# Red bonds and bounds on the conductivity exponent

## 1. Model and premises

Take the sites of a hypercubic lattice of unit spacing in $d\ge 2$ dimensions, with $0\le x_1\le L$ and $0\le x_k\le L-1$ for $k\ge 2$. Merge the face $x_1=0$ into an electrode $A$ and the face $x_1=L$ into an electrode $B$. Drop the bonds inside the electrodes; at most $dL^d$ bonds remain.

Each bond is open with probability $p$, independently of the others, with $0<p<1$. An open bond is a unit resistor and a closed bond is an insulator. A configuration *spans* if an open path joins $A$ to $B$. Let $\chi=1$ for a spanning configuration and $\chi=0$ otherwise. The spanning probability is

$$\Pi_L(p)=\mathbb E[\chi].$$

Here $\mathbb E$ averages over all configurations, and $\langle\cdots\rangle$ denotes the average conditional on spanning.

In a spanning configuration, feed a unit current into $A$ and withdraw it at $B$. Call the current in bond $b$ $i_b$, and define:

- $N_{\rm red}$, the number of *red* or singly connected bonds: open bonds whose individual closure disconnects $A$ from $B$.
- $\ell_{\min}$, the number of bonds in a shortest open path from $A$ to $B$.
- $R$, the resistance between the electrodes.
- The *backbone*, the set of bonds with $i_b\ne0$. By this convention an open bond with both ends at the same potential is not counted.
- The current moments, for real $n\ge0$,

$$M_n=\sum_{b\,\in\,\text{backbone}}|i_b|^{2n}.$$

The notation $X\sim L^a$ means $\ln X/\ln L\to a$ as $L\to\infty$. Powers of $p-p_c$ are understood in the same way as $p$ decreases to the threshold $p_c$.

Three scaling premises are used.

**P1. One diverging length.** Near the threshold, $0<p_c<1$, the correlation length is $\xi\propto|p-p_c|^{-\nu}$ with $\nu>0$. Then $L/\xi\propto|u|^\nu$, where $u=(p-p_c)L^{1/\nu}$. The spanning probability becomes a function of this one variable:

$$\Pi_L\!\left(p_c+uL^{-1/\nu}\right)\to\Phi(u)\qquad(L\to\infty).$$

The first derivative with respect to $u$ converges too at $u=0$, and $\Phi(0)$ and $\Phi'(0)$ are finite and positive.

**P2. Exponents exist.** At $p=p_c$,

$$\langle\ell_{\min}\rangle\sim L^{d_{\min}},\qquad\langle M_n\rangle\sim L^{\psi_n}.$$

Since $M_0$ counts the backbone bonds, $\psi_0$ is the backbone dimension $d_B$.

**P3. Homogeneity beyond $\xi$.** Just above $p_c$, a sample much larger than $\xi$ conducts like a regular hypercubic network of spacing $\xi$. Each link of this network has, up to a constant factor, the mean resistance $\langle R\rangle$ of a critical box of side $\xi$.

The conductivity exponent $t$ is defined by $\sigma\sim(p-p_c)^t$.

## 2. Russo's formula

Give each bond its own probability $p_b$. Let $\chi_b^1$ and $\chi_b^0$ be the values of $\chi$ with $b$ forced open and forced closed. Both are functions of the other bonds.

Opening a bond destroys no path, so $\chi_b^1-\chi_b^0$ is $0$ or $1$. Call $b$ *pivotal* when it is $1$.

Condition on the state of $b$. By independence,

$$\Pi_L=p_b\,\mathbb E[\chi_b^1]+(1-p_b)\,\mathbb E[\chi_b^0].$$

Neither expectation contains $p_b$. Therefore

$$\frac{\partial\Pi_L}{\partial p_b}=\mathbb E[\chi_b^1-\chi_b^0]=\Pr(b\text{ pivotal}).$$

Set all $p_b=p$ and apply the chain rule:

$$\frac{d\Pi_L}{dp}=\sum_b\Pr(b\text{ pivotal}).\tag{1}$$

A red bond is a bond that is both open and pivotal. Being pivotal is decided by the other bonds, so the two events are independent:

$$\Pr(b\text{ red})=p\,\Pr(b\text{ pivotal}).$$

Sum over $b$, with $N_{\rm red}=0$ in configurations that do not span, and use (1):

$$p\,\frac{d\Pi_L}{dp}=\mathbb E[N_{\rm red}].\tag{2}$$

Because $\mathbb E[N_{\rm red}]=\Pi_L\langle N_{\rm red}\rangle$, this is equivalent to

$$\langle N_{\rm red}\rangle=\frac{d\ln\Pi_L}{d\ln p}.\tag{3}$$

The argument used independent bonds and the monotonicity of $\chi$. Equations (2) and (3) thus hold on any finite connected graph with two terminals, at any $0<p<1$.

## 3. Coniglio's theorem

At fixed $L$, $d/dp=L^{1/\nu}\,d/du$. Evaluate (3) at $p=p_c$ and use P1:

$$L^{-1/\nu}\langle N_{\rm red}\rangle=\frac{p_c}{\Pi_L(p_c)}\left.\frac{d\Pi_L}{du}\right|_{u=0}\;\longrightarrow\;p_c\,\frac{\Phi'(0)}{\Phi(0)}.$$

The limit is finite and positive. With the red-bond dimension defined by $\langle N_{\rm red}\rangle\sim L^{d_{\rm red}}$,

$$\boxed{d_{\rm red}=\frac1\nu}\tag{4}$$

This is Coniglio's theorem. It holds in every dimension in which P1 holds.

A critical box of side $\xi(p)$ therefore contains on average

$$\langle N_{\rm red}\rangle\sim\xi^{1/\nu}\sim(p-p_c)^{-1}$$

red bonds. Both $d$ and $\nu$ have dropped out of the last exponent.

## 4. Inequalities for one configuration

Fix a spanning configuration and keep the open cluster that contains the electrodes. Let $V_y$ be the potential of site $y$, with $V_B=0$ and hence $V_A=R$. By Ohm's law the current from $y$ to an open neighbour $z$ is $i_{yz}=V_y-V_z$.

### Resistance as a minimum

A *unit flow* $j$ assigns numbers $j_{yz}=-j_{zy}$ to the open bonds. Its net outflow is $+1$ at $A$, $-1$ at $B$ and zero at every other site. By Kirchhoff's current law, $i$ is a unit flow.

For any unit flow, regroup the sum over bonds into a sum over sites:

$$\sum_b j_bi_b=\sum_{\{y,z\}}j_{yz}(V_y-V_z)=\sum_yV_y\sum_zj_{yz}=V_A-V_B=R.$$

The choice $j=i$ gives

$$R=\sum_b i_b^2=M_1.\tag{5}$$

Expanding a square and using both results,

$$\sum_b(j_b-i_b)^2=\sum_bj_b^2-2R+R.$$

The left side is non-negative, which gives Thomson's principle, $R\le\sum_bj_b^2$. Choose the flow that sends the whole unit along one shortest path. Then $\sum_bj_b^2=\ell_{\min}$, so

$$R\le\ell_{\min}.\tag{6}$$

### Red bonds carry the whole current

**Lemma.** Every bond has $|i_b|\le1$, and $|i_b|=1$ if and only if $b$ is red.

*Proof.* Away from the electrodes, each potential is the mean of the potentials of the open neighbours. The maximum principle then gives $V_B\le V_y\le V_A$.

Take a bond $b$ with $i_b\ne0$. Choose a level $v$ strictly between the potentials of its ends and different from every site potential. The set $S=\{y:V_y>v\}$ contains $A$ and does not contain $B$.

Sum Kirchhoff's law over $S$: the currents in the open bonds leaving $S$ add up to $1$. Each of them is strictly positive, since it runs from above $v$ to below $v$. Bond $b$ is one of these bonds, so $|i_b|\le1$.

If $|i_b|=1$, no other open bond leaves $S$. Closing $b$ then separates $A$ from $B$, so $b$ is red.

Conversely, closing a red bond splits the cluster into a part containing $A$ and a part containing $B$. Kirchhoff's law summed over the first part gives $|i_b|=1$. ∎

Each red bond thus contributes $1$ to $M_n$. Every other backbone bond contributes a positive term that tends to zero as $n\to\infty$. The sum is finite, so

$$M_n\ge N_{\rm red},\qquad M_\infty\equiv\lim_{n\to\infty}M_n=N_{\rm red}.\tag{7}$$

### The backbone contains a spanning path

Start at $A$ and repeatedly follow a bond with positive outgoing current. Current conservation supplies such a bond at every site entered before $B$. The potential falls at each step, so no site recurs and the walk ends at $B$. This path lies in the backbone, so $\ell_{\min}\le M_0$.

Together with (5), (6) and (7), this gives for every spanning configuration

$$N_{\rm red}\le R\le\ell_{\min}\le M_0.\tag{8}$$

### Check on a bridge

Join $A$ and $B$ through two sites $C$ and $D$, with the outer bonds $AC$, $CB$, $AD$, $DB$ and the cross bond $CD$. The spanning configurations are:

| Open bonds | Shape | Count | $N_{\rm red}$ | $R$ | $\ell_{\min}$ |
|---|---|---|---|---|---|
| 2 | two-bond path | 2 | 2 | 2 | 2 |
| 3 | two-bond path and a dead end | 6 | 2 | 2 | 2 |
| 3 | path through $CD$ | 2 | 3 | 3 | 3 |
| 4 | $CD$ closed | 1 | 0 | 1 | 2 |
| 4 | one outer bond closed | 4 | 1 | 5/3 | 2 |
| 5 | all bonds open | 1 | 0 | 1 | 2 |

Every row obeys $N_{\rm red}\le R\le\ell_{\min}$. With $q=1-p$,

$$\Pi=2p^2q^3+8p^3q^2+5p^4q+p^5=2p^2+2p^3-5p^4+2p^5,$$

$$\mathbb E[N_{\rm red}]=4p^2q^3+18p^3q^2+4p^4q=4p^2+6p^3-20p^4+10p^5.$$

The second polynomial equals $p\,d\Pi/dp$, as (2) requires.

With one outer bond closed, the currents are $1$, $2/3$, $1/3$ and $1/3$, so

$$M_n=1+(4/9)^n+2\,(1/9)^n.$$

This gives $M_0=4$, $M_1=5/3=R$ and $M_\infty=1=N_{\rm red}$.

The moment $M_n$ of this configuration, plotted against $n$ at unit total current, falls steadily through the whole chain (8): it starts at the backbone size $M_0=4$, drops below $\ell_{\min}=2$, equals $R$ at $n=1$ and approaches $N_{\rm red}=1$ from above. Raising $n$ suppresses the three bonds that share the current, until only the red bond contributes.

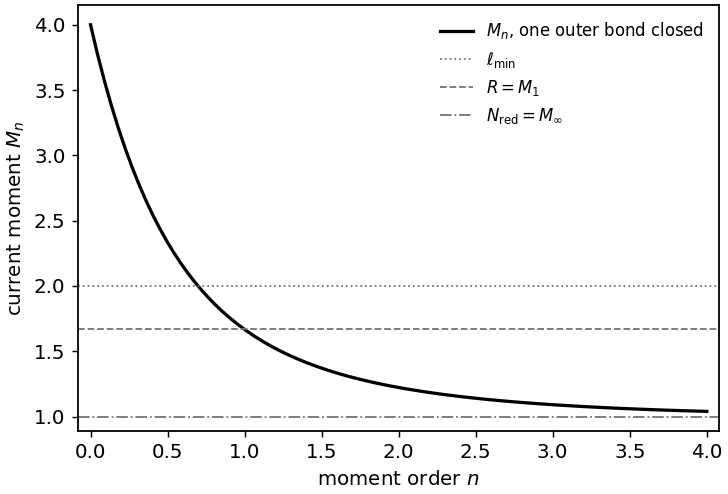

## 5. Bounds on the conductivity exponent

Average (8) over the spanning configurations at $p_c$. Take logarithms, divide by $\ln L$ and let $L\to\infty$. Each operation preserves the inequalities. By (5), $\langle R\rangle\sim L^{\psi_1}$, so (4) and P2 give

$$\frac1\nu\le\psi_1\le d_{\min}\le d_B.\tag{9}$$

Now take $p$ just above $p_c$ and a cubic sample of side $\Lambda\gg\xi$. By P3 it consists of $(\Lambda/\xi)^{d-1}$ parallel chains, each with $\Lambda/\xi$ links in series. Each link has resistance $R_\xi\sim\xi^{\psi_1}$. The transverse links join points of equal potential and carry no current. The conductance is

$$G=\frac{(\Lambda/\xi)^{d-1}}{(\Lambda/\xi)\,R_\xi}=\frac{(\Lambda/\xi)^{d-2}}{R_\xi}.$$

The conductivity is defined by $G=\sigma\Lambda^{d-2}$. Hence

$$\sigma=\frac{\xi^{2-d}}{R_\xi}\sim\xi^{-(d-2+\psi_1)}\sim(p-p_c)^{\nu(d-2+\psi_1)},$$

and

$$t=(d-2)\nu+\nu\psi_1.\tag{10}$$

Multiply the first two inequalities of (9) by $\nu$ and add $(d-2)\nu$. Under P1–P3,

$$\boxed{(d-2)\nu+1\;\le\;t\;\le\;(d-2)\nu+\nu\,d_{\min}}\tag{11}$$

The lower bound counts the resistance of the red bonds alone. The upper bound keeps one shortest path and discards all parallel routes. The interval has width $\nu d_{\min}-1$, which is non-negative by (9).

## 6. The family of current exponents

### Monotonicity

By the lemma, $|i_b|^{2n}$ does not increase with $n$. Neither do $M_n$, its mean or $\psi_n$.

Define $\psi_\infty$ by $\langle M_\infty\rangle\sim L^{\psi_\infty}$. Equations (4) and (7) give $\psi_\infty=1/\nu$. Therefore

$$d_B=\psi_0\ge\psi_m\ge\psi_n\ge\psi_\infty=\frac1\nu\qquad(0\le m\le n).\tag{12}$$

### Convexity

Let $n=\lambda m+(1-\lambda)k$ with $m,k\ge0$ and $0<\lambda<1$. Then

$$|i_b|^{2n}=\left(|i_b|^{2m}\right)^{\lambda}\left(|i_b|^{2k}\right)^{1-\lambda}.$$

The mean $\langle M_n\rangle$ is a sum over pairs of a configuration and a backbone bond, with positive weights. Hölder's inequality for this sum, with exponents $1/\lambda$ and $1/(1-\lambda)$, gives

$$\langle M_n\rangle\le\langle M_m\rangle^{\lambda}\langle M_k\rangle^{1-\lambda}.$$

Take logarithms, divide by $\ln L$ and pass to the limit:

$$\psi_{\lambda m+(1-\lambda)k}\le\lambda\psi_m+(1-\lambda)\psi_k.\tag{13}$$

So $\psi_n$ is convex and non-increasing. For example, $\psi_2\ge2\psi_1-\psi_0$.

### The limit of large $n$

In $\psi_\infty$ the limit $n\to\infty$ is taken before $L\to\infty$. To find the result of the opposite order, let $K_\epsilon$ count the bonds with $|i_b|\ge L^{-\epsilon}$, for $\epsilon>0$. At $p_c$ put

$$f(\epsilon)=\limsup_{L\to\infty}\frac{\ln\langle K_\epsilon\rangle}{\ln L}.$$

The function $f$ is non-decreasing, and $f\ge1/\nu$ because every red bond is counted. Its limit $f(0^+)$ therefore exists.

Each counted bond contributes between $L^{-2n\epsilon}$ and $1$ to $M_n$. The other backbone bonds, at most $dL^d$ in number, contribute at most $L^{-2n\epsilon}$ each. Thus

$$L^{-2n\epsilon}K_\epsilon\le M_n\le K_\epsilon+dL^{d-2n\epsilon}.$$

Averaging and taking exponents,

$$f(\epsilon)-2n\epsilon\le\psi_n\le\max\{f(\epsilon),\,d-2n\epsilon\}.$$

In the left inequality let $\epsilon\to0$ at fixed $n$: this gives $\psi_n\ge f(0^+)$. In the right one let $n\to\infty$ and then $\epsilon\to0$: this gives $\lim_n\psi_n\le f(0^+)$. Hence

$$\lim_{n\to\infty}\psi_n=f(0^+)\ge\frac1\nu.\tag{14}$$

The exponents $\psi_n$ converge to $\psi_\infty=1/\nu$ under the further premise $f(0^+)=1/\nu$. This premise says that, as $\epsilon\to0$, the dimension of the set of bonds with $|i_b|\ge L^{-\epsilon}$ tends to that of the red bonds. Results (4) and (9)–(13) do not use it.

## 7. Numerical illustration in three dimensions

Take a model oxide in which neighbouring sites of a simple cubic lattice are joined at random by equal ohmic links. Let it obey P1–P3 with $d=$ 3. The assumed parameters of the model are $\nu=$ 0.876 and $d_{\min}=$ 1.374.

By (4), the red bonds have dimension $d_{\rm red}=$ 1.14. The bounds (11) become $\nu+1\le t\le\nu(1+d_{\min})$, that is,

1.88 $\le t\le$ 2.08.

The interval has width 0.204. For a pure power law, reducing $p-p_c$ by a factor of 10 lowers the model's conductivity by a factor between 75.2 and 120.

Now assume also $t=$ 2.0, which lies inside the interval. Equation (10) gives $\psi_1=t/\nu-1=$ 1.28. For pure power laws, the three lengths and resistances of the critical box scale as follows:

| Quantity | Exponent | Value | Factor on doubling $L$ |
|---|---|---|---|
| $\langle N_{\rm red}\rangle$ | $1/\nu$ | 1.14 | 2.21 |
| $\langle R\rangle$ | $\psi_1$ | 1.28 | 2.43 |
| $\langle\ell_{\min}\rangle$ | $d_{\min}$ | 1.374 | 2.59 |

The exponents are ordered as (9) requires. By (12), every $\psi_n$ with $n\ge1$ lies between 1.14 and 1.28 in this model. The share of the mean resistance due to red bonds, $\langle N_{\rm red}\rangle/\langle R\rangle\sim L^{-(\psi_1-1/\nu)}$, falls with size, with exponent $\psi_1-1/\nu=$ 0.142.